\section{Growth per cycle with incomplete alternating pulses}

\subsection{Premises and conventions}

A II--VI compound grows on a (001) surface by alternating pulses of cation and anion atoms. One cycle is a cation pulse followed by an anion pulse. The surface is described by sites of areal density $N_s$, and each site is terminated either by a cation or by an anion. The derivation uses the following premises.

\begin{enumerate}
\item A cation atom is taken up on an anion-terminated site alone, and it turns that site into a cation-terminated one. An anion atom is taken up on a cation-terminated site alone, and it turns that site into an anion-terminated one. An atom that arrives at a site of its own kind leaves the surface again.
\item Atoms that have been taken up do not desorb, and the termination does not change between pulses.
\item Every conversion replaces one site by one site, so $N_s$ is the same for both terminations and constant during growth.
\item The sites convert independently of one another. During a pulse the flux and the uptake probability on a convertible site are constant.
\end{enumerate}

Let $p$ be the fraction of the anion-terminated sites that a cation pulse converts, and $q$ the fraction of the cation-terminated sites that an anion pulse converts, with $0<p\le 1$ and $0<q\le 1$. Both fractions refer to the sites that are convertible when the pulse begins, not to all sites. Amounts of deposited atoms are counted per site. When $p=q=1$, each cycle adds one cation and one anion per site. This is the saturated growth per cycle, and the steady growth per cycle $g$ is expressed as a fraction of it.

\subsection{Uptake during one pulse}

Consider a cation pulse of flux $J_c$ (atoms per area and time) and duration $t_c$. Let $A(\tau)$ be the fraction of all sites that are anion-terminated at time $\tau$ after the start of the pulse. Atoms arrive at each site at the mean rate $J_c/N_s$. An atom that arrives at an anion-terminated site is taken up with probability $s_c$. By the first two premises no other process changes $A$, hence
\begin{equation}
\frac{dA}{d\tau}=-\frac{s_cJ_c}{N_s}\,A .
\label{eq:rate}
\end{equation}
With constant coefficients the solution is
\begin{equation}
A(\tau)=A(0)\,\exp\!\left(-\frac{s_cJ_c\tau}{N_s}\right).
\end{equation}
The converted fraction is $p=[A(0)-A(t_c)]/A(0)$, which gives
\begin{equation}
p=1-e^{-x},\qquad x=\frac{s_cJ_ct_c}{N_s}.
\label{eq:p}
\end{equation}
The initial value $A(0)$ has cancelled. The same pulse therefore converts the same fraction $p$ in every cycle, whatever termination the previous cycles have left behind.

The anion pulse obeys the same equation with the two terminations exchanged. With anion flux $J_a$, uptake probability $s_a$ and duration $t_a$,
\begin{equation}
q=1-e^{-y},\qquad y=\frac{s_aJ_at_a}{N_s}.
\label{eq:q}
\end{equation}
If the anion source supplies molecules, $J_a$ counts the atoms that they carry, and $s_a$ is the uptake probability per atom.

\subsection{The map from one cycle to the next}

Let $\theta_n$ be the cation-terminated fraction of the surface before cycle $n$, with $n=0,1,2,\dots$. The cation pulse finds the fraction $1-\theta_n$ anion-terminated and converts the part $p$ of it. It thus takes up
\begin{equation}
u_n=p(1-\theta_n)
\label{eq:u}
\end{equation}
cations per site and leaves the cation-terminated fraction
\begin{equation}
\phi_n=\theta_n+p(1-\theta_n).
\label{eq:phi}
\end{equation}
The anion pulse converts the part $q$ of this fraction. It takes up $v_n=q\phi_n$ anions per site, and the next cycle begins with
\begin{equation}
\theta_{n+1}=(1-q)\phi_n=(1-q)\left[p+(1-p)\theta_n\right].
\label{eq:map}
\end{equation}
This map is linear in $\theta_n$, with slope
\begin{equation}
r=(1-p)(1-q).
\end{equation}
It is convenient to define
\begin{equation}
D=1-r=p+q-pq .
\label{eq:D}
\end{equation}
Since $p$ and $q$ are positive and at most one, $0\le r<1$ and $D>0$.

A steady state $\theta^*$ reproduces itself, so $\theta^*=(1-q)p+r\theta^*$. Solving for $\theta^*$ yields
\begin{equation}
\theta^*=\frac{p(1-q)}{p+q-pq}.
\label{eq:steady}
\end{equation}
Subtracting the steady-state condition from Eq.~\eqref{eq:map} gives $\theta_{n+1}-\theta^*=r(\theta_n-\theta^*)$, and repeated use of this relation gives
\begin{equation}
\theta_n=\theta^*+r^n(\theta_0-\theta^*).
\label{eq:transient}
\end{equation}
Because $0\le r<1$, the surface approaches the same steady state from every initial termination.

\subsection{The steady growth per cycle}

In the steady state the cation uptake per site and cycle is $p(1-\theta^*)$. From Eq.~\eqref{eq:steady},
\begin{equation}
1-\theta^*=\frac{p+q-pq-p+pq}{p+q-pq}=\frac{q}{p+q-pq}.
\end{equation}
Multiplication by $p$ gives the cation uptake
\begin{equation}
g=\frac{pq}{p+q-pq}.
\label{eq:g}
\end{equation}
The anion uptake must be shown to have the same value. Equations \eqref{eq:phi} and \eqref{eq:map}, together with $v_n=q\phi_n$, give the site balance
\begin{equation}
u_n-v_n=\theta_{n+1}-\theta_n .
\label{eq:balance}
\end{equation}
In the steady state the right-hand side vanishes, so anions and cations are taken up in equal numbers. The deposit of each steady cycle is stoichiometric although neither pulse need be complete, and $g$ is the number of cation--anion pairs added per site. Since the saturated cycle adds one pair per site, Eq.~\eqref{eq:g} is the growth per cycle as a fraction of the saturated value.

\subsection{A second derivation from waiting times}

The same result follows from the history of a single site. By the premise of independent conversions, each cation pulse that meets an anion-terminated site is a trial with success probability $p$, and each anion pulse that meets a cation-terminated site is a trial with success probability $q$. The mean number of trials up to and including the first success is
\begin{equation}
\sum_{m=1}^{\infty}m\,p(1-p)^{m-1}=\frac{p}{[1-(1-p)]^2}=\frac1p ,
\end{equation}
where the sum is the derivative of the geometric series. For the anion trials the mean is $1/q$.

Suppose that a site has just been completed by an anion. Its cation trials start in the next cycle. If trial $K$ succeeds, the anion trials start in that same cycle, because the anion pulse follows the cation pulse. If anion trial $L$ succeeds, the new pair is complete $K+L-1$ cycles after the previous one. The mean number of cycles per pair is therefore $1/p+1/q-1$. By the elementary renewal theorem, the long-run rate of completed pairs is the reciprocal of this mean:
\begin{equation}
\frac1g=\frac1p+\frac1q-1 .
\label{eq:inverse}
\end{equation}
Writing the right-hand side over the common denominator $pq$ recovers Eq.~\eqref{eq:g}. The term $-1$ expresses that both steps of a pair can take place within one cycle.

\subsection{Bounds and sensitivity}

Since $1/q-1\ge0$, Eq.~\eqref{eq:inverse} gives $g\le p$, with equality when $q=1$. In the same way $g\le q$, with equality when $p=1$. A longer pulse of one element thus cannot raise the growth per cycle above the converted fraction of the other.

Equation~\eqref{eq:D} shows that $D\le1$, so $g\ge pq$. The product $pq$ is the anion uptake in the first cycle on a fully anion-terminated surface, for which $\phi_0=p$ and $v_0=q\phi_0=pq$. The steady value is larger when $p<1$ and $q<1$, because the anion pulse then also completes sites that earlier cycles have left cation-terminated.

Differentiation of Eq.~\eqref{eq:g} gives
\begin{equation}
\frac{\partial g}{\partial p}=\frac{qD-pq(1-q)}{D^2}=\frac{q^2}{D^2},\qquad
\frac{\partial g}{\partial q}=\frac{p^2}{D^2}.
\end{equation}
Since $g=pq/D$, these derivatives are $(g/p)^2$ and $(g/q)^2$. The relative sensitivities follow as
\begin{equation}
\frac{\partial\ln g}{\partial\ln p}=\frac gp,\qquad
\frac{\partial\ln g}{\partial\ln q}=\frac gq .
\label{eq:sens}
\end{equation}
The smaller of the two converted fractions has the larger relative sensitivity.

\subsection{Dependence on the exposures}

Equations \eqref{eq:p} and \eqref{eq:q} turn Eq.~\eqref{eq:g} into a function of the scaled exposures $x$ and $y$. Here $r=e^{-x-y}$, so that
\begin{equation}
g=\frac{(1-e^{-x})(1-e^{-y})}{1-e^{-(x+y)}}
=\frac{2\sinh(x/2)\sinh(y/2)}{\sinh[(x+y)/2]} .
\label{eq:gxy}
\end{equation}
The second form follows from $1-e^{-z}=2e^{-z/2}\sinh(z/2)$, applied to all three factors; the exponential prefactors cancel.

For short pulses let $x$ and $y$ tend to zero at a fixed ratio. Then $p/x\to1$, $q/y\to1$ and $D/(x+y)\to1$. Equation~\eqref{eq:g} therefore has the leading form
\begin{equation}
g\simeq\frac{xy}{x+y}.
\end{equation}
In this limit the growth per cycle is proportional to a common scale factor of both exposures, whereas $pq$ is proportional to its square.

The cation exposure for a desired $g$ at fixed $q$ follows from Eq.~\eqref{eq:inverse}:
\begin{equation}
p=\frac{gq}{q-g+gq},\qquad 1-p=\frac{q-g}{q-g+gq}.
\end{equation}
For $g<q$ both expressions are positive. With $1-p=e^{-x}$ the required duration is
\begin{equation}
t_c=\frac{N_s}{s_cJ_c}\ln\frac{q-g+gq}{q-g}.
\label{eq:time}
\end{equation}
It diverges as $g$ approaches $q$ from below, in agreement with the bound $g\le q$.

\subsection{Finite number of cycles}

The transient of Eq.~\eqref{eq:transient} adds a bounded correction to the total deposit. Summation of Eq.~\eqref{eq:u} over $N$ cycles, with $\sum_{n=0}^{N-1}r^n=(1-r^N)/D$, gives the total cation uptake
\begin{equation}
U_N=Ng-p(\theta_0-\theta^*)\frac{1-r^N}{D}.
\end{equation}
Summation of Eq.~\eqref{eq:balance} gives the total anion uptake $V_N=U_N-(\theta_N-\theta_0)$. For a surface that is fully anion-terminated at the start, $\theta_0=0$ and $\theta_N=\theta^*(1-r^N)$. With $1-p/D=q(1-p)/D$ the result is
\begin{equation}
V_N=Ng-\frac{q(1-p)}{D}\,\theta^*(1-r^N).
\label{eq:V}
\end{equation}
On this starting surface every anion taken up completes a pair, so $V_N$ counts the completed pairs per site. The cation excess is $\theta_N$. It stays bounded while $V_N$ grows in proportion to $N$ at large $N$, so the ratio of deposited cations to anions tends to one.

\subsection{Illustration: CdSe(001) with short Cd pulses}

The model surface is a zinc-blende CdSe(001) surface with full, unreconstructed planes. Its cubic lattice parameter $a_c$ is assumed to give the same volume per Cd--Se pair as the wurtzite crystal. The compiled wurtzite lattice constants are $a=$ 4.2985 \AA\ and $c=$ 7.0152 \AA\ (PVEducation). The hexagonal cell has the volume $\sqrt3\,a^2c/2$ and holds two pairs, while the cubic cell holds four. Hence
\begin{equation}
a_c=\left(\sqrt3\,a^2c\right)^{1/3},
\end{equation}
which is 6.078 \AA. Each (001) plane has two atoms per area $a_c^2$, so $N_s=2/a_c^2=$ 5.41 nm$^{-2}$. A saturated cycle adds one Cd plane and one Se plane, with a height of $a_c/2=$ 3.04 \AA.

The Cd pulse has a flux of 2 nm$^{-2}$\,s$^{-1}$ and lasts 2 s. The Se pulse has an atomic flux of 6 nm$^{-2}$\,s$^{-1}$ and lasts 4 s. The uptake probabilities are assumed to be $s_c=$ 0.8 for Cd and $s_a=$ 0.5 for Se. Equations \eqref{eq:p} and \eqref{eq:q} give $x=$ 0.591 and $y=$ 2.22, and hence $p=$ 0.446 and $q=$ 0.891. The steady growth per cycle is
\begin{equation}
g=\frac{pq}{p+q-pq}=0.423,
\end{equation}
or 1.29 \AA\ per cycle. The product $pq=$ 0.398 is smaller, as the bound requires. The relative sensitivities of Eq.~\eqref{eq:sens} are 0.948 for $p$ and 0.475 for $q$, so a small relative change of the converted fraction has the larger effect in the Cd pulse.

Starting from a fully Se-terminated surface, 100 cycles complete $V_N=$ 42.29 pairs per site by Eq.~\eqref{eq:V}. This corresponds to a mean thickness of 12.9 nm of completed pairs. The remaining Cd excess is 0.0518 atoms per site.

To raise the growth per cycle to $g=$ 0.8 with the same Se pulse, the Cd pulse must last 7.37 s according to Eq.~\eqref{eq:time}. This target is attainable in the model because it lies below $q$.

Lengthening the Cd pulse at a fixed Se pulse raises $g$ only towards the bound $q$; the figure shows this as $g$, in fractions of the saturated value, against $t_c$ for Se pulses of 4 s, 2 s and 1 s, with the fluxes and uptake probabilities given above. The curve for the longest Se pulse crosses the target at the required duration, whereas the other two level off below it.

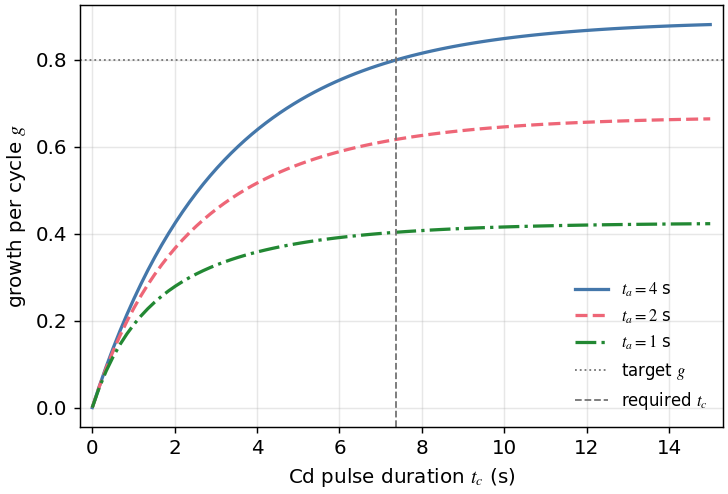

